\section*{Silicon background from hydrogen attack on quartz and its suppression by water}

Hydrogen that flows over hot quartz in a hydride vapour epitaxy reactor can carry silicon to the growing crystal through the reaction
\begin{equation}
\mathrm{SiO_2(s)} + \mathrm{H_2(g)} \rightleftharpoons \mathrm{SiO(g)} + \mathrm{H_2O(g)} .
\label{eq:reaction}
\end{equation}
On this page we derive the equilibrium pressure of SiO as a function of the hydrogen and water pressures in the feed, and from it the silicon concentration in a model nitride layer.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The quartz zone has a uniform temperature $T$ and total pressure $P$. The quartz is a pure solid, present in excess, and its chemical potential $\mu_{\mathrm{s}}(T)$ is taken as independent of pressure. No other condensed phase forms.
\item[P2.] The gas in the zone is an ideal mixture of $\mathrm{H_2}$, $\mathrm{H_2O}$, SiO and, optionally, an inert diluent. No reaction other than \eqref{eq:reaction} takes place there. Ammonia and the metal chloride join the stream downstream.
\item[P3.] The feed contains hydrogen at partial pressure $h>0$, water at partial pressure $w\ge 0$, and no SiO. Both pressures refer to the total pressure $P$, so $h+w\le P$.
\item[P4.] The gas leaves the zone in equilibrium with the quartz.
\item[P5.] Hydrogen is in excess, in the sense that $K_p\ll h$, where $K_p$ is the equilibrium constant in pressure units defined in Step 1.
\item[P6.] The standard enthalpy $\Delta H^\circ$ and entropy $\Delta S^\circ$ of the reaction are independent of temperature over the range considered.
\item[P7.] No SiO is lost between the zone and the crystal, and there is no other source of silicon. Silicon is dilute in the layer, and its atomic ratio to the group-III metal there is a constant $\eta$ times the ratio of the molar flows of SiO and metal chloride.
\end{enumerate}

Reaction quantities are per mole of \eqref{eq:reaction}, read from left to right. The standard pressure is $P^\circ=1$~bar, and $R$ is the gas constant. The symbols $h$ and $w$ describe the feed, whereas $P_{\mathrm{H_2}}$, $P_{\mathrm{H_2O}}$ and $P_{\mathrm{SiO}}$ describe the gas after reaction.

\subsection*{Step 1: the equilibrium condition}

Follow a parcel of feed that contains $N$ moles in all, of which $n_{\mathrm{H}}=Nh/P$ are hydrogen and $n_{\mathrm{W}}=Nw/P$ are water. When $\xi$ moles of quartz have reacted, the parcel holds $n_{\mathrm{H}}-\xi$ moles of hydrogen, $n_{\mathrm{W}}+\xi$ of water and $\xi$ of SiO. Each reaction event turns one gas molecule into two, so the total amount of gas is $N+\xi$. Dalton's law gives
\begin{equation}
P_{\mathrm{SiO}}=\frac{\xi}{N+\xi}\,P,\qquad
P_{\mathrm{H_2O}}=\frac{n_{\mathrm{W}}+\xi}{N+\xi}\,P,\qquad
P_{\mathrm{H_2}}=\frac{n_{\mathrm{H}}-\xi}{N+\xi}\,P .
\label{eq:dalton}
\end{equation}

By P2 each gas species has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(P_i/P^\circ)$. At fixed $T$ and $P$ the Gibbs energy of parcel and solid changes by $dG=\sum_i\mu_i\,dn_i$. Here $dn_i=d\xi$ for the two products and $dn_i=-d\xi$ for the two reactants, so
\begin{equation}
\frac{dG}{d\xi}=\Delta G^\circ+RT\ln\frac{P_{\mathrm{SiO}}\,P_{\mathrm{H_2O}}}{P_{\mathrm{H_2}}\,P^\circ},
\qquad
\Delta G^\circ=\mu^\circ_{\mathrm{SiO}}+\mu^\circ_{\mathrm{H_2O}}-\mu^\circ_{\mathrm{H_2}}-\mu_{\mathrm{s}} .
\label{eq:dG}
\end{equation}
Inserting \eqref{eq:dalton} and differentiating once more gives
\begin{equation}
\frac{1}{RT}\frac{d^2G}{d\xi^2}=\frac{1}{\xi}+\frac{1}{n_{\mathrm{W}}+\xi}+\frac{1}{n_{\mathrm{H}}-\xi}-\frac{1}{N+\xi}>0 ,
\end{equation}
where the sign follows because the first term exceeds the last in magnitude. The slope \eqref{eq:dG} therefore rises monotonically, from $-\infty$ as $\xi\to0$ to $+\infty$ as $\xi\to n_{\mathrm{H}}$. It has a single zero, which is the minimum of $G$ and, by P4, the state of the outgoing gas. Setting the slope to zero yields the law of mass action,
\begin{equation}
\frac{P_{\mathrm{SiO}}\,P_{\mathrm{H_2O}}}{P_{\mathrm{H_2}}}=K_p,
\qquad
K_p=P^\circ\exp\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{RT}\right),
\label{eq:mass}
\end{equation}
where we have used $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$. The constant $K_p$ has the dimension of a pressure because the reaction creates one net mole of gas. The dimensionless equilibrium constant is $K_p/P^\circ$.

\subsection*{Step 2: the material balance}

Write $x_*$ for the equilibrium value of $P_{\mathrm{SiO}}$. The first relation in \eqref{eq:dalton} gives $N/(N+\xi)=1-x_*/P$, and the other two become
\begin{equation}
P_{\mathrm{H_2O}}=w\left(1-\frac{x_*}{P}\right)+x_*,
\qquad
P_{\mathrm{H_2}}=h\left(1-\frac{x_*}{P}\right)-x_* .
\label{eq:balance}
\end{equation}
The factor in brackets is the dilution of the feed by the newly formed gas. The terms $+x_*$ and $-x_*$ are the water made and the hydrogen consumed, one molecule of each per molecule of SiO. Substitution into \eqref{eq:mass} gives
\begin{equation}
x_*\left[w+\left(1-\frac{w}{P}\right)x_*\right]=K_p\left[h-\left(1+\frac{h}{P}\right)x_*\right] .
\label{eq:full}
\end{equation}

\subsection*{Step 3: reduction for excess hydrogen}

Dropping the dilution and the hydrogen consumption from \eqref{eq:balance} leaves $P_{\mathrm{H_2}}=h$ and $P_{\mathrm{H_2O}}=w+x$, where $x$ denotes the SiO pressure in this reduced description. The water made by the reaction is kept, because in a dry feed it is all the water there is. The law of mass action then reads
\begin{equation}
x\,(w+x)=K_p h ,\qquad x>0 .
\label{eq:reduced}
\end{equation}

To justify the reduction we bound the difference between $x$ and $x_*$. Equation \eqref{eq:full} can be rearranged as
\begin{equation}
K_p h-x_*(w+x_*)=B\,x_*,
\qquad
B=K_p\left(1+\frac{h}{P}\right)-\frac{w\,x_*}{P} .
\label{eq:B}
\end{equation}
From \eqref{eq:balance} we have $P_{\mathrm{H_2O}}\ge w$ and $P_{\mathrm{H_2}}<h$, so \eqref{eq:mass} implies $w x_*<K_p h$ and hence $B>K_p$. Since $h\le P$, we also have $B\le 2K_p$. Replacing $K_p h$ in \eqref{eq:B} by $x(w+x)$ and factorising the left side gives
\begin{equation}
(x-x_*)(w+x+x_*)=B\,x_* .
\end{equation}
The right side is positive, so $x>x_*$. The second factor on the left exceeds $w+x=K_p h/x$, and \eqref{eq:reduced} gives $x^2\le K_p h$. Together these inequalities yield
\begin{equation}
0<\frac{x-x_*}{x_*}<\frac{2x}{h}\le 2\sqrt{\frac{K_p}{h}} .
\label{eq:bound}
\end{equation}
Under P5 the relative error is thus small for every water content of the feed, and from here on we identify $P_{\mathrm{SiO}}$ with $x$.

\subsection*{Step 4: the SiO pressure}

Equation \eqref{eq:reduced} is the quadratic $x^2+wx-K_p h=0$. The product of its roots is $-K_p h<0$, so one root is positive and the other negative. A partial pressure must be the positive one:
\begin{equation}
\boxed{\;P_{\mathrm{SiO}}=x=\frac{-w+\sqrt{w^2+4K_p h}}{2}\;}
\label{eq:result}
\end{equation}
This result holds under P1 to P5, with the error bound \eqref{eq:bound}. Multiplying numerator and denominator by $w+\sqrt{w^2+4K_p h}$ gives the equivalent form
\begin{equation}
x=\frac{2x_{\mathrm{d}}^2}{w+\sqrt{w^2+4x_{\mathrm{d}}^2}},
\qquad
x_{\mathrm{d}}=\sqrt{K_p h} .
\label{eq:xd}
\end{equation}
The denominator grows with $w$, so any addition of water at fixed $h$ and $T$ lowers the SiO pressure. The largest value is $x_{\mathrm{d}}$, reached in a dry feed.

\subsection*{Step 5: dry and wet limits}

For $w\ll x_{\mathrm{d}}$ we take $2x_{\mathrm{d}}$ out of the square root in \eqref{eq:result} and apply the binomial series $\sqrt{1+z}=1+z/2-z^2/8+\dots$ with $z=w^2/(4x_{\mathrm{d}}^2)$:
\begin{equation}
x=\sqrt{K_p h}-\frac{w}{2}+\frac{w^2}{8x_{\mathrm{d}}}+\dots
\qquad\text{(dry gas)} .
\label{eq:dry}
\end{equation}
The leading term varies as the square root of the hydrogen pressure. The reaction supplies both products in equal amounts, so each has the square root of the product $K_p h$ as its pressure.

For $w\gg x_{\mathrm{d}}$ we take $w$ out of the root instead and use the same series with $z=4x_{\mathrm{d}}^2/w^2$:
\begin{equation}
x=\frac{K_p h}{w}\left(1-\frac{K_p h}{w^2}+\dots\right)
\qquad\text{(wet gas)} .
\label{eq:wet}
\end{equation}
The feed now fixes the water pressure, and the leading term is proportional to $h/w$.

The leading terms of \eqref{eq:dry} and \eqref{eq:wet} are equal at $w=x_{\mathrm{d}}$, where \eqref{eq:result} gives $x=x_{\mathrm{d}}(\sqrt5-1)/2$. A feed is therefore dry or wet according to how its water pressure compares with $x_{\mathrm{d}}$, a scale that depends on both temperature and hydrogen pressure.

The linear dependence on $h$ in \eqref{eq:wet} refers to fixed $w$. If the water enters as a fixed fraction of the hydrogen, $w=fh$, the wet condition becomes $f^2h\gg K_p$. The leading term is then $x=K_p/f$, which is independent of the hydrogen pressure.

\subsection*{Step 6: sensitivity to hydrogen, water and temperature}

Taking the logarithm of \eqref{eq:reduced} and forming the differential gives
\begin{equation}
\frac{w+2x}{w+x}\,d\ln x+\frac{dw}{w+x}=d\ln K_p+d\ln h .
\label{eq:differential}
\end{equation}
The apparent orders in hydrogen and in water follow by varying one feed pressure at a time:
\begin{equation}
\nu=\left(\frac{\partial\ln x}{\partial\ln h}\right)_{w,T}=\frac{w+x}{w+2x},
\qquad
\left(\frac{\partial\ln x}{\partial\ln w}\right)_{h,T}=-\frac{w}{w+2x}=1-2\nu .
\label{eq:orders}
\end{equation}
As the feed goes from dry to wet, $\nu$ rises from $1/2$ to $1$ and the order in water falls from $0$ to $-1$.

By P6 and \eqref{eq:mass}, $d\ln K_p/dT=\Delta H^\circ/(RT^2)$. Since $\ln K_p$ and $\ln h$ enter \eqref{eq:differential} in the same way, the apparent activation energy of the SiO pressure is
\begin{equation}
E=RT^2\left(\frac{\partial\ln x}{\partial T}\right)_{h,w}=\nu\,\Delta H^\circ .
\label{eq:energy}
\end{equation}
It equals $\Delta H^\circ/2$ in dry gas and tends to $\Delta H^\circ$ in wet gas. Water thus lowers the SiO pressure while raising its relative sensitivity to the temperature of the quartz.

\subsection*{Step 7: the water needed for a given suppression}

Define the suppression factor $\sigma=x_{\mathrm{d}}/x\ge1$ at fixed $h$ and $T$. Equation \eqref{eq:reduced} gives $w=x_{\mathrm{d}}^2/x-x$, and inserting $x=x_{\mathrm{d}}/\sigma$ yields
\begin{equation}
w=x_{\mathrm{d}}\left(\sigma-\frac{1}{\sigma}\right).
\label{eq:water}
\end{equation}
To obtain the same reduction in a dry feed by replacing hydrogen with inert gas, $h$ must be divided by $\sigma^2$, because $x_{\mathrm{d}}\propto\sqrt{h}$ as long as P5 holds.

Each molecule of water or SiO contains one oxygen atom. The oxygen carried by the outgoing gas is therefore measured by
\begin{equation}
P_{\mathrm{O}}=P_{\mathrm{H_2O}}+P_{\mathrm{SiO}}=w+2x=\sqrt{w^2+4x_{\mathrm{d}}^2}=x_{\mathrm{d}}\left(\sigma+\frac{1}{\sigma}\right).
\label{eq:oxygen}
\end{equation}
This has its minimum, $2x_{\mathrm{d}}$, in a dry feed. Suppressing SiO by a factor $\sigma$ with water multiplies the oxygen content of the stream by $(\sigma+1/\sigma)/2$.

\subsection*{Step 8: silicon in the layer}

Let $\Phi$ be the total molar flow leaving the quartz zone and $\Phi_{\mathrm{III}}$ the molar flow of metal chloride, with one metal atom per molecule. The molar flow of SiO is $\Phi x/P$, and by P7 it is unchanged when the streams mix. The ratio of silicon to metal atoms in the layer is then $\eta\,\Phi x/(P\,\Phi_{\mathrm{III}})$. With $N_{\mathrm{III}}$ metal sites per unit volume and silicon dilute, the silicon concentration is
\begin{equation}
[\mathrm{Si}]=N_{\mathrm{III}}\,\eta\,\frac{\Phi}{\Phi_{\mathrm{III}}}\,\frac{-w+\sqrt{w^2+4K_p h}}{2P} .
\label{eq:silicon}
\end{equation}
At fixed total pressure and flow ratio, the silicon background is proportional to $x$. It therefore varies as $\sqrt{h}$ in dry gas and as $h/w$ in wet gas, with the orders \eqref{eq:orders} and the activation energy \eqref{eq:energy}.

\subsection*{Numerical illustration}

Take dry hydrogen at $h=P=1$~bar over quartz at $1050\,^{\circ}\mathrm{C}$, that is, $T=1323.15$~K. For the reaction we use the assumed round values $\Delta H^\circ=550$~kJ/mol and $\Delta S^\circ=200$~J/(mol\,K). For the layer we assume a site density $N_{\mathrm{III}}=4 \times 10^{22}$~cm$^{-3}$, a flow ratio $\Phi/\Phi_{\mathrm{III}}=100$ and a transfer factor $\eta=0.01$. All the results below belong to this model.

The standard Gibbs energy of reaction is $\Delta G^\circ=285$~kJ/mol, and \eqref{eq:mass} gives $K_p=5.43 \times 10^{-7}$~Pa. The SiO pressure in the dry feed is
\begin{equation}
x_{\mathrm{d}}=\sqrt{K_p h}=0.233\ \mathrm{Pa},
\end{equation}
which is a mole fraction of $2.33 \times 10^{-6}$. The bound \eqref{eq:bound} on the relative error is $4.7 \times 10^{-6}$, so P5 is satisfied. Equation \eqref{eq:silicon} gives a silicon background of $9.32 \times 10^{16}$~cm$^{-3}$.

Now add water while keeping $h$, $T$ and the flow ratio fixed, so that $P=h+w$. Equations \eqref{eq:result}, \eqref{eq:orders}, \eqref{eq:energy}, \eqref{eq:oxygen} and \eqref{eq:silicon} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$w$ (Pa) & $P_{\mathrm{SiO}}$ (Pa) & $\nu$ & $E$ (kJ/mol) & $P_{\mathrm{O}}$ (Pa) & $[\mathrm{Si}]$ (cm$^{-3}$) \\
\hline
$0$ & $0.233$ & $1/2$ & $275$ & $0.466$ & $9.32 \times 10^{16}$ \\
$0.1$ & $0.188$ & $0.605$ & $333$ & $0.477$ & $7.53 \times 10^{16}$ \\
$1$ & $0.0516$ & $0.953$ & $524$ & $1.10$ & $2.06 \times 10^{16}$ \\
$10$ & $0.00542$ & $0.999$ & $550$ & $10.0$ & $2.17 \times 10^{15}$ \\
\hline
\end{tabular}
\end{center}

The crossover $w=x_{\mathrm{d}}$ lies between the second and third rows. In the last row the wet-gas law $K_p h/w$ exceeds \eqref{eq:result} by $0.054$~per cent.

How much water does it take to suppress SiO, and at what cost in oxygen? The figure shows the SiO pressure \eqref{eq:result}, its dry and wet limits, and the oxygen content \eqref{eq:oxygen} against $w$ at $h=1$~bar and $1050\,^{\circ}\mathrm{C}$. Water changes $x$ and $P_{\mathrm{O}}$ little while $w$ is well below $x_{\mathrm{d}}=0.233$~Pa, where the two limits cross; well above it, $x$ falls as $1/w$ while $P_{\mathrm{O}}$ rises in proportion to $w$.

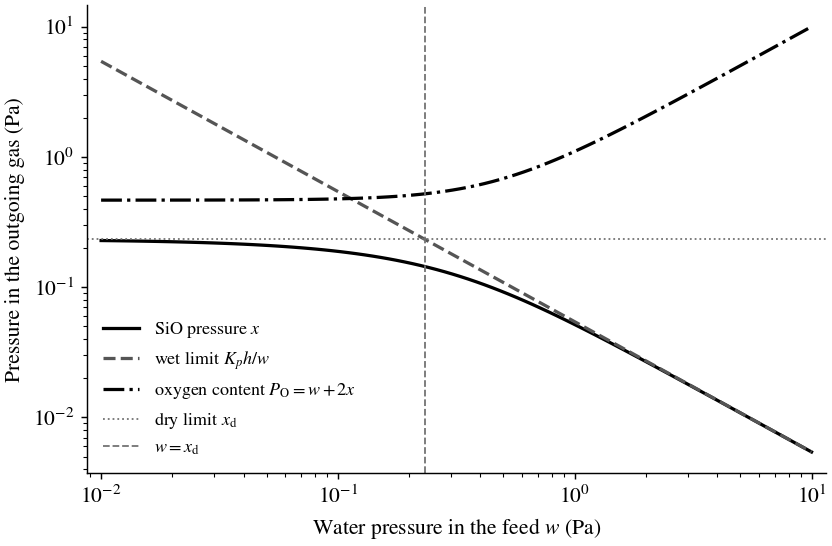

By \eqref{eq:water}, a suppression factor $\sigma=10$ requires $w=2.31$~Pa, a water mole fraction of $2.31 \times 10^{-5}$ in the feed. This addition lowers the silicon background of the model layer to $9.32 \times 10^{15}$~cm$^{-3}$ and multiplies the oxygen content of the stream by $5.05$.